# Thue–Morse placement of a resistor pair beside a power transistor

## The layout and the claim

**Student:** I have two resistors that must match, and they lie beside a power transistor. If I split them into four cells and place these as ABBA, the two centroids coincide. Why should a curved temperature profile still produce a mismatch?

**Lecturer:** Fix the model, and we can compute what ABBA leaves. The cells are identical narrow stripes parallel to the edge of the transistor, and $x$ is the distance from that edge. For an integer $n\ge 0$ there are $N=2^{n+1}$ cells, centred at

$$x_k=x_0+kp,\qquad k=0,1,\dots,N-1,$$

with pitch $p>0$. A cell at $x$ has the resistance $f(x)$. This one function serves both resistors, does not depend on how the cells are assigned, and contains whatever varies with position, whether temperature or a process gradient. Each resistor is the series connection of its cells, through wiring of zero resistance. With $s_k=+1$ for a cell of A and $s_k=-1$ for a cell of B, the difference of the two resistances is

$$D=R_A-R_B=\sum_{k=0}^{N-1}s_k f(x_k). \tag{1}$$

Now take ABBA and $f=c_0+c_1(x-x_0)+c_2(x-x_0)^2$. The constant contributes $c_0(1-1-1+1)=0$, and the linear term contributes $c_1p\,(0-1-2+3)=0$. The quadratic term leaves $D=c_2p^2(0-1-4+9)=4c_2p^2$.

**Student:** So equal centroids remove the slope and leave the curvature. What rule removes that too?

**Lecturer:** Write the cell index in binary, $k=\sum_{j=0}^{n}b_j2^j$, with each digit $b_j$ equal to 0 or 1. Give the cell to A if its index has an even number of ones, and to B otherwise:

$$s_k=(-1)^{b_0+b_1+\dots+b_n}. \tag{2}$$

This is the Thue–Morse sequence, and I call its first $2^{n+1}$ letters the word of order $n$. The words of orders 0 to 3 are AB, ABBA, ABBABAAB and ABBABAABBAABABBA. The claim is that **the word of order $n$ gives $D=0$ for every polynomial $f$ of degree at most $n$.** Both derivations will use the abbreviations

$$h_j=2^jp,\qquad V=\prod_{j=0}^{n}h_j=2^{n(n+1)/2}\,p^{\,n+1}. \tag{3}$$

## First derivation: pairing cells by a binary digit

**Student:** Every polynomial? The coefficients of my profile change with the dissipated power, and the layout cannot follow them.

**Lecturer:** It need not, because $D$ is linear in $f$. Write $f(x)=\sum_q c_q(x-x_0)^q$. Then

$$D=\sum_q c_qM_q,\qquad M_q=\sum_{k=0}^{N-1}s_k\,(x_k-x_0)^q, \tag{4}$$

where a zeroth power means 1. The moments $M_q$ belong to the layout and contain nothing of the profile. We have to show that $M_0,\dots,M_n$ vanish.

Label each cell by its digits $(b_0,\dots,b_n)$. Every combination of zeros and ones occurs once, and the position is linear in the digits:

$$x_k-x_0=b_0h_0+b_1h_1+\dots+b_nh_n. \tag{5}$$

Raise this to the power $q$ and multiply out. A term arises by choosing one index from each of the $q$ factors, so the terms correspond to ordered lists $(j_1,\dots,j_q)$ with entries from 0 to $n$. Exchanging the two finite sums gives

$$M_q=\sum_{(j_1,\dots,j_q)}h_{j_1}\cdots h_{j_q}\left[\sum_{b_0,\dots,b_n}(-1)^{b_0+\dots+b_n}\,b_{j_1}\cdots b_{j_q}\right]. \tag{6}$$

Consider one list. It has $q$ entries, and there are $n+1$ digits. If $q\le n$, at least one index $l$ is missing from it. Pair each cell with the cell whose digit $b_l$ is flipped and whose other digits are the same. The product $b_{j_1}\cdots b_{j_q}$ is equal for the two partners, since it does not contain $b_l$. Their signs are opposite, since their numbers of ones differ by one. Each cell lies in one pair, so the bracket is zero.

**Student:** I object. The partners sit at different temperatures, so their resistances do not cancel. And you choose a different pairing for different lists.

**Lecturer:** What cancels is their contribution to one term of the expansion. Each bracket in (6) is a finite sum of its own, and I may order it as I please without affecting the others. For $q\le n$ every list misses some index, so every bracket vanishes. That includes $q=0$, where the list is empty and any digit serves. Hence

$$M_0=M_1=\dots=M_n=0,$$

and (4) gives $D=0$. This proves the claim. The condition $M_0=0$ says that A and B have equally many cells, and $M_1=0$ then says that their centroids coincide. The order $n=1$ is therefore your common-centroid pattern.

**Student:** Perhaps the word does better than you claim, and the next moment vanishes as well.

**Lecturer:** The same count decides that. For $q=n+1$, a list escapes the pairing if it contains every index, which makes it one of the $(n+1)!$ permutations of $0,\dots,n$. For each of these the product of the steps is $V$. The product of the digits is $b_0b_1\cdots b_n$, which is zero except at the last cell, where all digits are 1 and the sign is $(-1)^{n+1}$. For a polynomial of degree $n+1$, therefore,

$$D=c_{n+1}M_{n+1}=(-1)^{n+1}(n+1)!\,V\,c_{n+1}, \tag{7}$$

which is not zero. With $n=1$ we have $V=2p^2$ and recover $4c_2p^2$.

**Student:** Let me check that with eight cells. A has the indices 0, 3, 5, 6, and B has 1, 2, 4, 7. The indices sum to 14 and 14, their squares to 70 and 70, and their cubes to 368 and 416.

**Lecturer:** The cubes differ by -48, and (7) predicts $M_3/p^3=-3!\cdot 2^3$, the same number.

## Second derivation: doubling and integration

**Student:** That argument lives on multiplying out powers. If my temperature decays exponentially, there is no highest power, and I still want to know what is left.

**Lecturer:** Then we start again from (1) and (2) and use nothing from the first proof. Assume that $f$ has $n+1$ continuous derivatives on the interval from the first cell centre to the last.

For $0\le k<2^n$, adding $2^n$ to $k$ turns its leading digit from 0 to 1, so $s_{k+2^n}=-s_k$. The word of order $n$ is thus the word of order $n-1$, followed by a copy with A and B exchanged and shifted by $h_n$. Let $D_n(x)$ be the difference produced by the word of order $n$ when its first cell lies at $x$. For $n\ge1$ the doubling rule reads

$$D_n(x)=D_{n-1}(x)-D_{n-1}(x+h_n). \tag{8}$$

For the starting word AB, the fundamental theorem of calculus gives

$$D_0(x)=f(x)-f(x+h_0)=-\int_0^{h_0}f'(x+u_0)\,du_0 .$$

I claim that each doubling adds one derivative, one integral and one minus sign:

$$D_n(x)=(-1)^{n+1}\int_0^{h_0}\!du_0\cdots\int_0^{h_n}\!du_n\;f^{(n+1)}(x+u_0+\dots+u_n). \tag{9}$$

**Student:** The second half of the array is farther from the transistor and has a different error from the first. Why should subtracting the two help?

**Lecturer:** Because the two errors are the same function taken at two places, so their difference is an integral of its derivative. Suppose that (9) holds for order $n-1$, and insert it into both terms of (8). The two integrals run over the same ranges. With $y=x+u_0+\dots+u_{n-1}$ they combine into

$$D_n(x)=(-1)^{n}\int_0^{h_0}\!du_0\cdots\int_0^{h_{n-1}}\!du_{n-1}\,\bigl[f^{(n)}(y)-f^{(n)}(y+h_n)\bigr].$$

The bracket is

$$f^{(n)}(y)-f^{(n)}(y+h_n)=-\int_0^{h_n}f^{(n+1)}(y+u_n)\,du_n ,$$

and substituting it gives (9) for order $n$. The induction is complete. A polynomial of degree at most $n$ has $f^{(n+1)}=0$, so the integrand vanishes and $D=0$. This proves the claim a second time.

**Student:** A multiple integral is a poor answer to the question of how much is left.

**Lecturer:** It reduces to a single value of the derivative. The region of integration is a box of volume $V$. For $x=x_0$ the argument of $f^{(n+1)}$ runs from $x_0$ to $x_0+h_0+\dots+h_n=x_0+(N-1)p$, which is the last cell centre. The integrand is continuous, so by the mean value theorem for integrals there is a point $\xi$ in that interval with

$$D=(-1)^{n+1}\,V\,f^{(n+1)}(\xi). \tag{10}$$

The smallest and largest values of the derivative across the array therefore bracket $D$. For a polynomial of degree $n+1$ the derivative is the constant $(n+1)!\,c_{n+1}$, and (10) reproduces (7), sign and factor included. The factorial came from counting permutations in the first proof and from differentiating a power in the second.

## The pair beside the transistor

**Student:** The factor $2^{n(n+1)/2}$ in $V$ grows with every doubling, and a longer word spans more of the profile. I am not convinced that a higher order wins on the same area.

**Lecturer:** Then keep sixteen cells at fixed positions and change nothing but their assignment. As a model, assume a temperature rise $\theta$ that decays exponentially from the transistor's edge, and a cell resistance that is linear in that rise:

$$\theta(x)=\theta_0e^{-x/\lambda},\qquad f(x)=r_0\,[1+\beta\,\theta(x)].$$

Here $r_0$ is the resistance at zero rise, $\beta$ the temperature coefficient and $\lambda$ the decay length. The cells themselves are assumed to produce no heating. Since $f^{(n+1)}=r_0\beta(-1/\lambda)^{n+1}\theta$, the integral (9) factorises, and each factor is $\int_0^{h_j}e^{-u/\lambda}\,du/\lambda=1-e^{-h_j/\lambda}$. For one word starting at $x$,

$$D_n(x)=r_0\beta\,\theta(x)\prod_{j=0}^{n}\bigl(1-e^{-h_j/\lambda}\bigr).$$

Doubling without exchanging the letters gives the sum of the temperature rises over the same cells:

$$\sum_{k=0}^{N-1}\theta(x+kp)=\theta(x)\prod_{j=0}^{n}\bigl(1+e^{-h_j/\lambda}\bigr). \tag{11}$$

The ratio of the two expressions is $r_0\beta\prod_j\tanh(h_j/2\lambda)$, wherever the word starts. If we fill the sixteen places by repeating a word of order $n\le3$, the same ratio therefore connects the total difference with the total rise $16\bar\theta$, where $\bar\theta$ is the mean over the sixteen cells. With $R_A+R_B=16r_0(1+\beta\bar\theta)$, the relative mismatch is

$$\varepsilon=\frac{R_A-R_B}{(R_A+R_B)/2}=\frac{2\beta\bar\theta}{1+\beta\bar\theta}\prod_{j=0}^{n}\tanh\frac{h_j}{2\lambda}. \tag{12}$$

Take the assumed model parameters $\theta_0=$ 40 K, $\lambda=$ 100 µm and $\beta=$ 0.001 K⁻¹. Place the first cell at 20 µm and use a pitch of 5 µm. Equation (11) gives a mean rise of 23.1 K, and (12) gives these mismatches for the model:

| Order $n$ | Assignment of the sixteen cells | $\varepsilon$ in parts per million |
|---|---|---|
| 0 | AB, eight times | 1130 |
| 1 | ABBA, four times | 56.4 |
| 2 | ABBABAAB, twice | 5.62 |
| 3 | ABBABAABBAABABBA | 1.11 |

On the same area, the full word improves on repeated ABBA by a factor of 50.8. As a check, evaluating the derivative in (10) at the last and at the first cell brackets the final entry between 0.756 and 1.60 parts per million.

**Student:** But each step gains less than the one before.

**Lecturer:** Yes. Raising the order to $n$ multiplies the mismatch by $\tanh(h_n/2\lambda)$, which is 0.0500, 0.0997 and 0.197 for the three steps in the table. This factor is below one, so each step helps for this profile. It increases with $h_n$ and tends to one when $h_n/\lambda$ becomes large.

The relative mismatch $\varepsilon$ from (12) is plotted against the decay length for the four assignments of the sixteen cells, with $\theta_0=$ 40 K, $\beta=$ 0.001 K⁻¹, the first cell at 20 µm and the pitch of 5 µm held fixed. When $\lambda$ is much longer than the array, the word of order $n$ gives $\varepsilon\propto\lambda^{-(n+1)}$, and the curves fan out. As $\lambda$ shrinks towards the pitch they crowd together, and a higher order gains almost nothing.

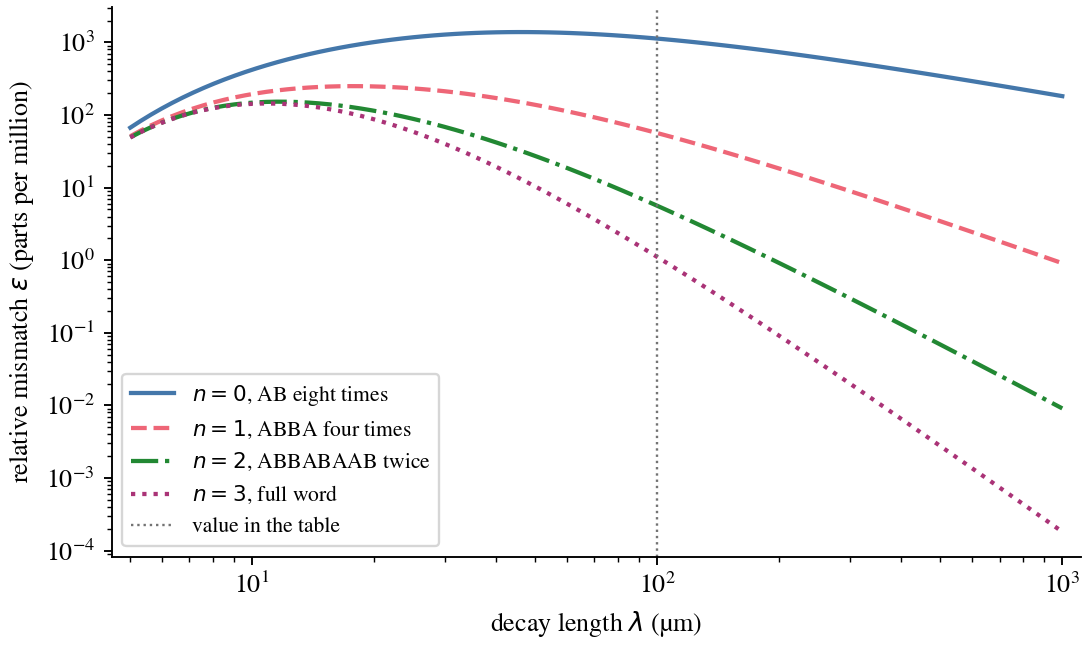

## What each route assumes

**Student:** You introduced equal spacing at the start, but I cannot find where either proof needs the steps to be in the ratio of powers of two.

**Lecturer:** Neither needs it for the cancellation. The first needs the positions to have the form (5), with every combination of digits present once. The second needs each added half to be a rigid translate of the existing array with its letters exchanged. Both hold for arbitrary positive steps $h_j$ that keep the cells apart, and (7) and (10) remain valid with $V=\prod_jh_j$. You may therefore open a wiring channel between the two halves. For $n\ge1$, moving a single cell $k$ by $\delta$ breaks that structure, and in a linear gradient it leaves $D=s_kc_1\delta$.

**Student:** Then where do the assumptions differ?

**Lecturer:** In what they ask of $f$. The pairing route is finite algebra. It assumes that the $N$ cell values lie on a polynomial, and it asks nothing about the profile between the cells. If each value departs from some polynomial of degree at most $n$ by no more than $\eta$, the polynomial part cancels and the triangle inequality gives $|D|\le N\eta$.

The integral route assumes no polynomial form until its last step. It does require $n+1$ continuous derivatives over the whole span, including the gaps between cells. A polynomial meets that requirement, so both routes prove the same claim, and the second adds the remainder (10) for other smooth profiles.

**Student:** Does smoothness in the gaps matter, when no cell sits there?

**Lecturer:** It matters for (10). Put a heat source at the centre $x_c$ of ABBA and assume the peaked profile $f=r_0-a|x-x_c|$ with $a>0$. The second derivative is zero on both sides of the peak, so a careless use of (10) gives zero. The direct sum is

$$D=2\left(r_0-\tfrac32ap\right)-2\left(r_0-\tfrac12ap\right)=-2ap .$$

The kink violates the premise. The pairing route still applies, because the four values lie on the parabola $r_0-\tfrac38ap-a(x-x_c)^2/2p$. Its leading coefficient is $c_2=-a/2p$, and $4c_2p^2=-2ap$ agrees with the direct sum.

**Student:** So with a parabolic temperature profile, eight cells give me a perfect match?

**Lecturer:** They do if the resistance is linear in temperature. In both routes the degree that counts is that of the cell value as a function of position. Let $\theta$ be a parabola with leading coefficient $\gamma$, and add a term $r_0\beta_2\theta^2$ to $f$. Then $f$ has degree four, with $c_4=r_0\beta_2\gamma^2$. By (7), even the word of order 3 leaves $D=4!\cdot2^6p^4r_0\beta_2\gamma^2$, and the word of order 4, with 32 cells, removes it.

Both routes also assume that the cell values add. For cells in parallel the conductances add, so the argument must be applied to $1/f$. A positive resistance with a linear gradient has $(1/f)''=2c_1^2/f^3$. For ABBA, (10) then gives the conductance difference $4c_1^2p^2/f(\xi)^3$, which is not zero for $c_1\neq0$, although the series connection of the same cells is matched.

**Student:** And if the cells are not quite identical?

**Lecturer:** Then a single function $f$ no longer describes them, and that is the remaining premise the two routes share. Add to each cell an independent random error with zero mean and variance $\sigma^2$. By (1), the mean of $D$ is unchanged and its variance is $\sum_ks_k^2\sigma^2=N\sigma^2$ for every assignment. For a polynomial gradient of degree at most $n$, the word of order $n$ thus makes the mean difference zero and leaves a standard deviation of $\sigma\sqrt N$.